# The speed of a travelling hot filament

A current filament is a strip of a device that conducts while the rest of the device stays off. If heating makes the edges of such a strip retreat, a filament that is hotter at one edge than at the other moves toward the cooler side. This guide derives the speed of that motion and shows that it grows as the square root of the dissipated power. At each **Predict** prompt, work out your answer before reading on.

## 1. Geometry and premises

Take a model lateral high-voltage NMOS transistor that carries a constant discharge current $I$ from drain to source. The coordinate $x$ runs along the gate finger, parallel to the surface and perpendicular to the current. The filament occupies $x_r<x<x_f$. Its two edges are called the rear wall and the front wall, and its width is $W=x_f-x_r$.

Heat is released in a region of length $L$ along the current and depth $d$ below the surface. The heated section normal to $x$, and hence normal to the motion, has the area $S=Ld$. The symbol $T$ denotes the local temperature rise above ambient, and a dot denotes a time derivative.

The derivation uses five premises.

1. **Two states.** The device is on between two sharp walls and off outside them, and it switches at the walls and nowhere else. The on state carries a fixed current $J$ per unit length of finger. The off state carries none.
2. **One voltage.** The same drain-source voltage $V$ acts at every $x$. The current source lets $V$ take whatever value keeps the total current at $I$.
3. **Wall law.** Each wall moves outward, into the off region, at the velocity
$$c=m\,(V-V_{\mathrm{co}}-\kappa T),\tag{1}$$
where $T$ is taken at that wall. The wall mobility $m$ (a velocity per volt), the coexistence voltage $V_{\mathrm{co}}$ and the coefficient $\kappa$ (a voltage per kelvin) are positive constants. A negative $c$ means that the wall retreats into the filament.
4. **Adiabatic heating.** The power $P=IV$ is released uniformly in the volume $SW$ between the walls, and the heat stays where it is released. The heat capacity per volume, $C$, is constant.
5. **Cold material ahead.** The filament moves toward $+x$ into material with $T=0$, and it does not reach the end of the finger during the time considered.

> **Predict.** A wall stands still in cold material. You now warm the material under it while holding the voltage fixed. Which way does the wall move?

A cold wall at rest has $V=V_{\mathrm{co}}$, so $V_{\mathrm{co}}$ is the voltage at which the on and off states coexist at ambient temperature. After warming, equation (1) gives $c=-m\kappa T<0$, and the wall retreats. To stop it you would have to raise the voltage to $V_{\mathrm{co}}+\kappa T$. Thus $\kappa$ is the rise of the coexistence voltage per kelvin.

## 2. Two walls and one voltage

Let $T_f$ and $T_r$ be the temperature rises at the front and rear walls.

> **Predict.** Write $\dot x_f$ and $\dot x_r$ from the wall law. Do the two expressions carry the same sign?

Outward means toward $+x$ for the front wall and toward $-x$ for the rear wall. The signs are therefore opposite:

$$\dot x_f=m\,(V-V_{\mathrm{co}}-\kappa T_f),\qquad \dot x_r=-m\,(V-V_{\mathrm{co}}-\kappa T_r).\tag{2}$$

By premise 2 the same $V$ appears in both. By premise 1 the total current is $I=JW$, so the constant current fixes the width at $W=I/J$. Differentiating this constant width gives $\dot x_f=\dot x_r$.

> **Predict.** The equations now determine both the voltage and the common velocity. One depends on the mean of the wall temperatures and the other on their difference. Which is which?

Equate the two velocities in (2) and cancel $m$:

$$V-V_{\mathrm{co}}-\kappa T_f=-(V-V_{\mathrm{co}})+\kappa T_r .$$

Collecting the terms in $V-V_{\mathrm{co}}$ gives

$$V=V_{\mathrm{co}}+\frac{\kappa}{2}\,(T_r+T_f).\tag{3}$$

Insert this into the first of equations (2):

$$\dot x_f=m\left[\frac{\kappa}{2}(T_r+T_f)-\kappa T_f\right]=\frac{m\kappa}{2}\,(T_r-T_f).\tag{4}$$

The mean temperature sets the voltage, and the temperature difference sets the velocity. Warming both walls equally changes $V$ and leaves the velocity as it was. Equations (3) and (4) rest on premises 1 to 3, so they hold whatever the mechanism of heat transport.

> **Predict.** A temperature difference $T_r-T_f$ changes the outward velocity of one wall relative to the other by $m\kappa(T_r-T_f)$. Why does the filament move at half of that?

Take $T_f=0$ and suppose that the voltage stayed at $V_{\mathrm{co}}$. The front wall would stand still while the rear wall moved toward it at $m\kappa T_r$. The filament would shrink and could no longer carry $I$. The source therefore raises the voltage by $\kappa T_r/2$. This increase drives the front wall forward at $m\kappa T_r/2$ and slows the rear wall by the same amount, so that both move at $m\kappa T_r/2$.

## 3. The temperature under a moving filament

Equation (4) needs the wall temperatures. A slice of thickness $dx$ inside the filament has the heat capacity $CS\,dx$ and receives the power $P\,dx/W$. Premise 4 then gives

$$CS\,\frac{\partial T}{\partial t}=\begin{cases}P/W & \text{between the walls},\\ 0 & \text{outside}.\end{cases}\tag{5}$$

Now seek steady motion at a constant speed $v>0$ and constant power. Put the front wall at $x_f=vt$ and define the moving coordinate $\xi=x-vt$, so that the filament occupies $-W<\xi<0$. In steady motion $T$ depends on $\xi$ alone, and the chain rule gives $\partial T/\partial t=-v\,dT/d\xi$.

> **Predict.** Where is the filament hottest: at the front, in the middle or at the rear? What is the shape of the profile?

Between the walls, equation (5) becomes

$$\frac{dT}{d\xi}=-\frac{P}{CSvW}.$$

The slope is constant. Premise 5 supplies $T=0$ at $\xi=0$, and behind the rear wall the temperature no longer changes. Integration gives

$$T(\xi)=\begin{cases}0, & \xi\ge 0,\\[2pt] -\dfrac{P\,\xi}{CSvW}, & -W\le\xi\le 0,\\[8pt] \dfrac{P}{CSv}, & \xi\le -W.\end{cases}\tag{6}$$

The profile is a linear ramp that rises from the front wall to the rear wall and joins a uniformly warm trail. Hence $T_f=0$, and the rear wall sits at the peak temperature rise

$$\Delta T\equiv T_r=\frac{P}{CSv}.\tag{7}$$

> **Predict.** The width has dropped out of (7). Can you explain this in two ways?

First follow one point of the material. It lies inside the filament for the dwell time $\tau=W/v$, and during that time it warms at the rate $q=P/(CSW)$. At fixed power and speed, doubling the width halves the rate and doubles the dwell time. The product $q\tau$ is unchanged.

Then count the energy. The ramp keeps its shape as it moves, so its heat content is constant, and all the power goes into lengthening the trail. In a time $dt$ the trail gains the volume $Sv\,dt$ at the temperature rise $\Delta T$. The balance $P\,dt=C\,\Delta T\,Sv\,dt$ reproduces (7).

## 4. The square-root law

Two relations now connect the speed and the peak temperature. The walls require $v=m\kappa\,\Delta T/2$, which increases with $\Delta T$. The heat balance requires $\Delta T=P/(CSv)$, which decreases with $v$.

> **Predict.** If the power is multiplied by four, by what factor does the speed change?

Substitute (7) into (4), with $T_f=0$:

$$v=\frac{m\kappa}{2}\,\frac{P}{CSv}.$$

Multiply by $v$ and take the positive root, as premise 5 requires:

$$\boxed{\,v=\sqrt{\frac{m\kappa P}{2CS}}\,}\tag{8}$$

This is the speed of steady motion under premises 1 to 5. Four times the power gives twice the speed. The exponent is one half because the power equals $CSv\,\Delta T$, and the walls make $\Delta T$ proportional to $v$, so that $P$ is proportional to $v^2$.

The dimensions agree: $m\kappa$ is a velocity per kelvin, $P/(CS)$ is a velocity times a kelvin, and their product is a squared velocity. Reflecting $x$ gives a second solution that travels toward $-x$ at the same speed. If $\kappa$ were negative, the equation for $v^2$ would have no real root, and steady travel into cold material would be impossible.

> **Predict.** How do the peak temperature and the voltage depend on the power?

Insert (8) into (7), and then use (3) with $T_f=0$:

$$\Delta T=\sqrt{\frac{2P}{m\kappa CS}},\qquad V-V_{\mathrm{co}}=\frac{\kappa\,\Delta T}{2}=\frac{v}{m}.\tag{9}$$

Both $\Delta T$ and the excess voltage grow as $\sqrt P$. At a given power, a larger $m\kappa$ makes the filament faster and cooler, whereas a larger $CS$ makes it slower and cooler.

Define failure as the peak rise reaching a chosen value $T_{\max}$. By (9), the steadily moving filament stays below that value when

$$P<\tfrac12\,m\kappa\,CS\,T_{\max}^2 .$$

This condition contains neither the width nor the duration of the pulse. By contrast, a filament held in place at the same power for a time $t_p$ would reach $q\,t_p=(t_p/\tau)\,\Delta T$, according to (5). Motion replaces the pulse duration by the dwell time.

## 5. From power to current

The source fixes $I$, while the power $P=IV$ depends on the speed through (9).

> **Predict.** Is the speed proportional to $\sqrt I$? If it is not, does it lie above or below the value obtained by setting $P=IV_{\mathrm{co}}$?

Put $P=I(V_{\mathrm{co}}+v/m)$ into the square of (8):

$$v^2=u^2+wv,\qquad u^2\equiv\frac{m\kappa IV_{\mathrm{co}}}{2CS},\qquad w\equiv\frac{\kappa I}{2CS}.\tag{10}$$

Here $u>0$ is the speed that (8) gives for $P=IV_{\mathrm{co}}$, and $w$ is a second velocity that accounts for the excess voltage. The two roots of the quadratic have the product $-u^2$, so one is positive and one is negative. The positive root is

$$v=\frac w2+\sqrt{u^2+\frac{w^2}{4}}.\tag{11}$$

Equation (10) shows that $v>u$. Dividing it by $v$ gives $v=w+u^2/v$, which is then less than $w+u$. Therefore

$$0<\frac{v-u}{u}<\frac wu=\sqrt{\frac{\kappa I}{2mCSV_{\mathrm{co}}}}.\tag{12}$$

The speed lies above $u$, and it follows the $\sqrt I$ law of $u$ to within the relative amount $w/u$. In terms of the actual power, equation (8) holds without this correction.

## 6. Does the filament return to its speed?

> **Predict.** Suppose that the filament runs slightly too fast for a while. What happens to the temperature at its rear wall, and then to its speed?

A faster filament spends less time over each point. Its rear wall arrives in cooler material, and by (4) it slows down. This feedback acts through the history of the motion, so its stability needs a calculation.

Let the velocity vary but stay positive, and let the filament have travelled more than its own width. The point now at the rear wall was reached by the front wall a time $t_d$ earlier, where

$$x_f(t)-x_f(t-t_d)=W.\tag{13}$$

Since $T_f=0$, equation (2) gives $V=V_{\mathrm{co}}+\dot x_f/m$ at each instant. Integrate (5) over the time $t_d$ and use (13):

$$T_r=\frac{I}{CSW}\int_{t-t_d}^{t}\left(V_{\mathrm{co}}+\frac{\dot x_f}{m}\right)dt'=\frac{I}{CSW}\left(V_{\mathrm{co}}t_d+\frac Wm\right).$$

With the definitions in (10), equation (4) becomes

$$\dot x_f=\frac{u^2}{W}\,t_d+w.\tag{14}$$

Write $x_f=vt+y(t)$ and $t_d=\tau+\delta(t)$, and keep terms of first order in $y$ and $\delta$. Equation (13) gives $v\delta=-[y(t)-y(t-\tau)]$, and (14) gives $\dot y=u^2\delta/W$. Eliminating $\delta$ and using $W=v\tau$ leaves

$$\dot y=-\frac g\tau\,[y(t)-y(t-\tau)],\qquad g\equiv\frac{u^2}{v^2}=\frac{V_{\mathrm{co}}}{V}>0 .$$

A mode $y\propto e^{st/\tau}$, with complex $s$, must then satisfy

$$s+g=g\,e^{-s}.\tag{15}$$

> **Predict.** Can (15) have a root with a positive real part? Compare the moduli of its two sides.

If $\operatorname{Re}s\ge0$, the right side has a modulus of at most $g$. The left side has $|s+g|^2=g^2+2g\operatorname{Re}s+|s|^2$, which exceeds $g^2$ unless $s=0$. The root $s=0$ is a constant shift of the filament's position and leaves its speed unchanged. Every other exponential mode has $\operatorname{Re}s<0$ and decays.

## 7. What a deep heated region provides

To find when premise 4 follows from heat conduction, replace it by the heat equation in a uniform half-space with an insulating surface. Let the thermal conductivity be $k$ and the diffusivity $D=k/C$. Keep the same heat source, let $T$ vanish far ahead, and let each wall respond to the temperature averaged over the section $S$.

> **Predict.** Which time decides how far the relevant heat spreads: the pulse duration or the dwell time?

The heat equation is linear, so we can add the contributions of heat released at all earlier times. Heat of age $t'$ has spread along each axis with the Gaussian kernel

$$G(\zeta)=\frac{e^{-\zeta^2/\sigma^2}}{\sigma\sqrt\pi},\qquad \sigma=2\sqrt{Dt'},$$

where $\zeta$ is the displacement. The kernel in three dimensions is the product of three such factors.

Consider first a direction across the motion. If heat fills a slab of thickness $\ell$ uniformly and is displaced by $\zeta$, with $|\zeta|<\ell$, the fraction $1-|\zeta|/\ell$ stays inside. Averaging over displacements gives the retained fraction

$$F(z)=\int_{-\ell}^{\ell}\left(1-\frac{|\zeta|}{\ell}\right)G\,d\zeta=\operatorname{erf}z-\frac{1-e^{-z^2}}{z\sqrt\pi},\qquad z=\frac\ell\sigma .$$

Along the current, $\ell=L$. In depth, the insulating surface is represented by a mirror image of the source, so $\ell=2d$.

Along the motion, heat of age $t'$ was released in $-W-vt'<\xi<-vt'$. Integrating $G$ over this interval gives its weight at the position $\xi$:

$$H(\xi)=\frac12\left[\operatorname{erf}\frac{\xi+vt'+W}{\sigma}-\operatorname{erf}\frac{\xi+vt'}{\sigma}\right].$$

Introduce the scaled age $\eta=t'/\tau$ and the diffusion length $\lambda=2\sqrt{D\tau}$, so that $vt'=W\eta$ and $\sigma=\lambda\sqrt\eta$. The difference of the weights at the two walls, $K=H(-W)-H(0)$, is

$$K=\operatorname{erf}\frac{W\eta}{\sigma}-\frac12\operatorname{erf}\frac{W(\eta-1)}{\sigma}-\frac12\operatorname{erf}\frac{W(\eta+1)}{\sigma}.$$

Each interval $dt'$ contributes the initial temperature rise $q\,dt'$. Summing over all ages, with $q\tau=P/(CSv)$, gives

$$T_r-T_f=\frac{P}{CSv}\,\Phi,\qquad \Phi=\int_0^\infty F\!\left(\frac L\sigma\right)F\!\left(\frac{2d}{\sigma}\right)K\,d\eta .\tag{16}$$

Equation (4) still holds, so the speed obeys

$$v^2=\frac{m\kappa P}{2CS}\,\Phi ,\tag{17}$$

where $\Phi$ depends on $v$ through $\lambda$.

Now let $\lambda/L$, $\lambda/(2d)$ and $\lambda/W$ tend to zero. Both factors $F$ tend to 1, while $K$ tends to 1 for $0<\eta<1$ and to 0 for $\eta>1$. The modulus of the integrand is at most 1, and for $\eta>1$ it is at most $\tfrac12\operatorname{erfc}[W(\eta-1)/\sigma]$, so the limit may be taken under the integral. Thus $\Phi\to1$, and (17) reduces to (8).

The dwell time is therefore the time that matters. The square-root law is the limit in which heat spreads, during one dwell time, over a distance small compared with $L$, $2d$ and $W$. A deep heated region supplies the condition $\lambda\ll2d$.

## 8. Numerical illustration

Let the model lateral high-voltage NMOS carry $I=$ 1 A, and follow it through $t_p=$ 100 ns of steady motion. All parameters in the table are assumed, so the results are those of the model.

| Parameter | Assumed value |
|---|---|
| Coexistence voltage $V_{\mathrm{co}}$ | 40 V |
| Wall mobility $m$ | 0.5 µm/(V ns) |
| Temperature coefficient $\kappa$ | 20 mV/K |
| On-state current per length $J$ | 50 mA/µm |
| Heated length $L$ | 10 µm |
| Heated depth $d$ | 10 µm |
| Heat capacity per volume $C$ | 2 J/(cm³ K) |
| Thermal conductivity $k$ | 100 W/(m K) |

> **Predict.** Find the width, the speed and the peak temperature rise. In which order must you use the equations?

The width is $W=I/J=$ 20 µm, and the heated section is $S=Ld=$ 100 µm². Because the current is given, start from (10), which yields $u=$ 1 µm/ns and $w=$ 0.0500 µm/ns. Equation (11) then gives $v=$ 1.025 µm/ns. This exceeds $u$ by 2.5 %, within the bound of 5.0 % set by (12).

How closely does the speed follow the $\sqrt I$ law at other currents? The plot shows the speed (11) against $I$, with the parameters of the table held fixed, together with the bounds $u$ and $u+w$ from (12). The speed lies about halfway between them, and its excess over $u$ grows with the current but remains a small correction well beyond the 1 A of this example.

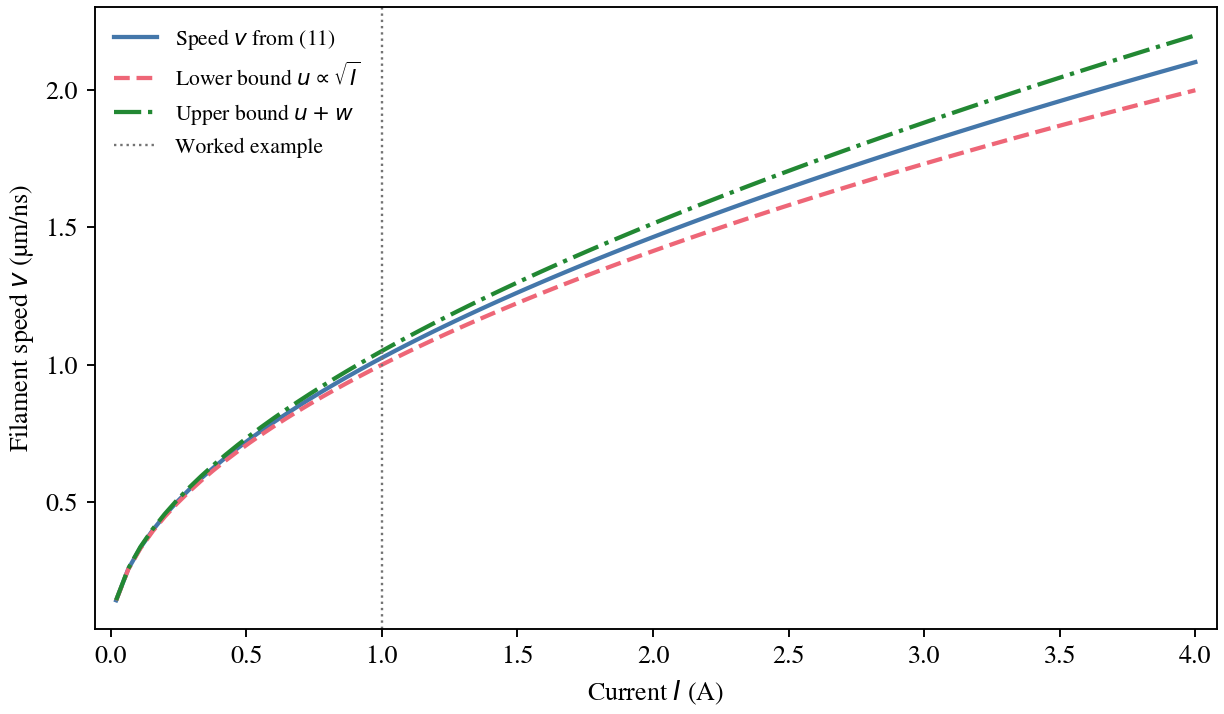

By (9) the voltage is $V=$ 42.05 V, so the power is $P=$ 42.05 W. Inserting this power in the square-root law (8) returns 1.025 µm/ns. The dwell time is $\tau=$ 19.5 ns, and the peak temperature rise is $\Delta T=$ 205 K. During $t_p$ the filament advances 103 µm along the finger. Held in place at the same power, it would reach a rise of 1050 K in that time.

> **Predict.** With conduction restored, will a filament of the same power and width move faster or more slowly?

The diffusivity is $D=$ 0.50 cm²/s, and the diffusion length is $\lambda=$ 1.98 µm. The three ratios of Section 7 are $\lambda/L=$ 0.20, $\lambda/(2d)=$ 0.099 and $\lambda/W=$ 0.099. At the adiabatic speed, the integral (16) gives $\Phi=$ 0.889, so conduction reduces the temperature difference that drives the walls.

Iterating (17) at fixed $P$ and $W$, with $\lambda$ recomputed at each new speed, gives 0.965 µm/ns. In this model device the filament with conduction is therefore 5.9 % slower than the 1.03 µm/ns of the square-root law.